Shot noise in repeated row-disturbance thresholds: electron yield and critical count from the scatter

Problem

A DRAM cell is written, and a neighbouring row is activated until the cell fails. Each activation delivers to the storage node a Poisson number of electrons with mean λ, independently of the other activations. The cell fails once n_c electrons have accumulated, and the threshold count N_th is the number of the activation at which this happens. Take λ to be independent of the stored charge, n_c to be fixed by the written level, and the node to have no other leakage.

Two cells are measured at level 1 (full margin) and level 2 (reduced margin). The critical counts n₁ and n₂ of each cell are unknown. Each series has M = 800 independent repeats, and the series are independent of each other. The data below are made for the exercise and rounded. They are the sample mean m, the sample standard deviation s (divisor M − 1) and the excess kurtosis κ (fourth central moment over squared variance, minus 3) of N_th.

Cell A, level 1: m = 10043, s = 96.8, κ = 0.1
Cell A, level 2: m = 1012, s = 30.2, κ = −0.1
Cell B, level 1: m = 9968, s = 316, κ = −1.6
Cell B, level 2: m = 1003, s = 45.3, κ = −0.4

(a) Derive the mean and variance of N_th for fixed λ.
(b) Let λ be constant within a repeat but vary between repeats. Show how two levels separate this variation from shot noise.
(c) Infer the parameters of both cells.
(d) Derive their standard errors.
(e) Decide whether each cell is limited by shot noise, and state what the data leave open.

Solution

(a) Fixed λ

Represent the electrons as the events of a Poisson process of unit rate in an auxiliary variable t, and assign to activation k the interval (k − 1)λ < t ≤ kλ. These intervals contain independent Poisson numbers of mean λ, as required. Electron number n_c arrives at t = T, a sum of n_c independent exponential waiting times, each of mean 1 and variance 1. Hence X = T/λ has mean n_c/λ and variance n_c/λ², and N_th is X rounded up to an integer.

Write N_th = X + R. The remainder R is a periodic function of X:

R = 1/2 + Σ sin(2πjX)/(πj), summed over j ≥ 1.

Over one period it has mean 1/2 and variance 1/12. The averages ⟨…⟩ of the oscillating terms in R, R² and XR are given by the characteristic function ⟨exp(iωX)⟩ = (1 − iω/λ)^(−n_c), or its derivative, at ω = 2πj. Each therefore contains a factor no larger than exp(−L), where

L = (n_c/2) ln[1 + (2π/λ)²].

We take L ≫ 1 as a premise and drop these terms. For large n_c this does not require λ < 1. The remainder is then uncorrelated with X, so

⟨N_th⟩ = n_c/λ + 1/2,  Var N_th = n_c/λ² + 1/12.  (1)

Define the corrected moments μ = ⟨N_th⟩ − 1/2 and v = Var N_th − 1/12, and call √v/μ the relative spread. Then

μ = n_c/λ,  v = n_c/λ²,  √v/μ = 1/√n_c.  (2)

This is the shot-noise limit. It depends on the number of electrons needed and not on λ.

(b) λ varying between repeats

Let u = 1/λ be drawn afresh for each repeat, from the same distribution at both levels, with L ≫ 1 for all its values. Write its mean as 1/λ₀ and its variance as g/λ₀². The mean of (1) gives μ = n_c/λ₀, and the law of total variance gives

v = n_c⟨u²⟩ + n_c² Var u = [(1 + g)n_c + g n_c²]/λ₀².

Dividing by μ²,

v/μ² = (1 + g)/n_c + g ≥ 1/n_c.  (3)

Variation of λ thus adds to the shot noise, and the mean and variance at a single level yield just the bound n_c ≥ μ²/v. Dividing v by μ instead gives a straight line:

y = v/μ = a + gμ,  with a = (1 + g)/λ₀.  (4)

Two levels fix its slope and intercept. With D = μ₁ − μ₂,

g = (y₁ − y₂)/D,  a = (μ₁y₂ − μ₂y₁)/D,
λ₀ = (1 + g)/a,  nᵢ = λ₀μᵢ.  (5)

(c) Inversion

Estimate μ by m − 1/2 and v by s² − 1/12, and apply (5).

Cell A: y₁ = 0.933 and y₂ = 0.902 give g = 3.5 × 10⁻⁶ and a = 0.898. Hence λ₀ = 1.11, n₁ = 1.12 × 10⁴ and n₂ = 1130.

Cell B: y₁ = 10.018 and y₂ = 2.047 give g = 8.89 × 10⁻⁴ and a = 1.156. Hence λ₀ = 0.87, n₁ = 8630 and n₂ = 868.

At these values of λ₀ the smallest L of the four series is 1700, consistent with the premise of (a).

(d) Propagation of errors

We work to first order in the sampling errors δv and δμ. Differentiating vᵢ/μᵢ = a + gμᵢ gives

δa + μᵢ δg = eᵢ,  where eᵢ = δvᵢ/μᵢ − (yᵢ + gμᵢ) δμᵢ/μᵢ.  (6)

For M independent repeats the sample mean has standard error s/√M, and the sample variance has standard error s²√[2/(M − 1) + κ/M]. Here the sample values stand in for the population moments.

In the four series the standard deviation of the second term of eᵢ is at most 9.4% of that of the first. By the triangle inequality, omitting it changes the standard deviation of eᵢ by no more than this fraction, whatever the correlation between the two terms. We therefore hold the means fixed, and eᵢ has the standard deviation

σᵢ = (sᵢ²/μᵢ) √[2/(M − 1) + κᵢ/M].  (7)

Solving (6) for the two levels gives

δg = (e₁ − e₂)/D,  δa = (μ₁e₂ − μ₂e₁)/D.

Both contain the same errors, so they must be combined before squaring. From δλ₀/λ₀ = δg/(1 + g) − δa/a and μᵢ/a = nᵢ/(1 + g),

δλ₀/λ₀ = [(1 + n₂)e₁ − (1 + n₁)e₂]/[(1 + g)D].

Since e₁ and e₂ are independent,

σ(g) = √(σ₁² + σ₂²)/D,
σ(λ₀)/λ₀ = √[(1 + n₂)²σ₁² + (1 + n₁)²σ₂²]/[(1 + g)D].  (8)

With the means fixed, n₁ and n₂ have the same relative error as λ₀ and are fully correlated with it.

Cell A: σ₁ = 0.048, σ₂ = 0.044, σ(λ₀)/λ₀ = 5.5%
g = 3.5 × 10⁻⁶ ± 7.2 × 10⁻⁶
λ₀ = 1.11 ± 0.06
n₁ = 1.12 × 10⁴ ± 610

Cell B: σ₁ = 0.22, σ₂ = 0.092, σ(λ₀)/λ₀ = 9.1%
g = 8.89 × 10⁻⁴ ± 2.7 × 10⁻⁵
λ₀ = 0.87 ± 0.08
n₁ = 8630 ± 780

Level 2 contributes 99% of the variance of λ₀ for A and 94% for B. Additional repeats aimed at λ₀ are therefore better spent on the reduced margin.

(e) Interpretation

The test for pure shot noise is a vanishing slope g. For cell A the slope lies 0.48 standard errors from zero, so the cell is consistent with (2). Its relative spread at level 1 is 0.96%. Adding two standard errors to g bounds √g, the relative standard deviation of 1/λ, at 0.42%.

For cell B the slope lies 33 standard errors above zero, and √g = 3.0%. Its relative spread at level 1 is 3.2%, against a shot-noise limit of 1.1%. Using (2) on level 1 alone would give n₁ = 995, too small by a factor of 8.7. A trap that sets λ, holds its state during a repeat and changes between repeats is one realisation of model (b).

Equation (3) gives the relative spread √v/μ = √(a/μ + g), plotted against μ with the values of a and g from (c), so that each model curve passes through its two data points by construction. Cell A falls almost as 1/√μ, as shot noise requires. Cell B departs from its shot-noise limit 1/√(λ₀μ) and levels off towards √g = 3.0%, with the two terms equal at μ = a/g ≈ 1300, between its two levels.

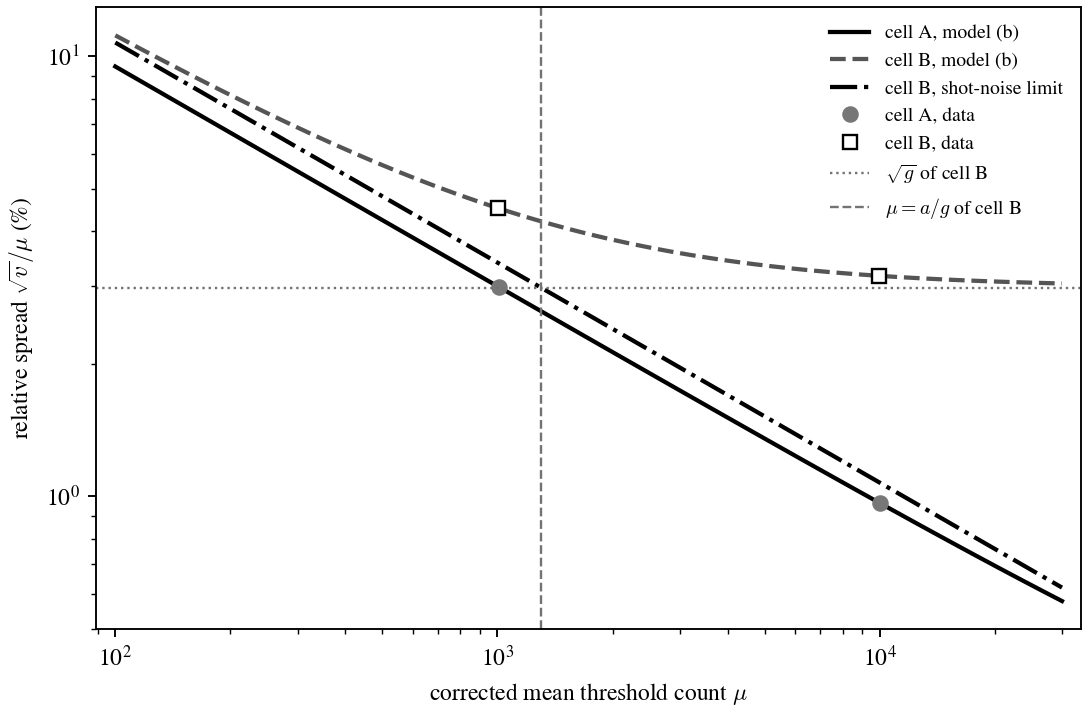

Two other premises could fail instead.

Correlated injection. Let electrons arrive in bursts of b, with a Poisson number of bursts of fixed mean λ/b per activation and n_c a multiple of b. Replacing λ by λ/b and n_c by n_c/b in (2) leaves μ unchanged, raises the relative spread to √(b/n_c) and gives y = b/λ. This produces no slope and cannot by itself explain cell B. The distribution of N_th depends on λ/b and n_c/b alone, so threshold counts cannot determine b. The values in (c) count electrons under the premise b = 1.

A varying critical count. At fixed λ, let n_c have variance w² between repeats. The law of total variance gives v = (⟨n_c⟩ + w²)/λ², so y = 1/λ + w²/(λ²μ). If w is the same at both levels, y falls with μ, contrary to cell B. If w² = g⟨n_c⟩², then y = 1/λ + gμ, a line that these means and variances cannot distinguish from (4).

With no other leakage and L ≫ 1, a relative spread far above 1/√n_c thus requires a changing λ, injection that departs from independent Poisson counts, or a changing n_c. With n_c fixed at each level, the rise of y with μ in cell B selects the changing λ among the models treated here.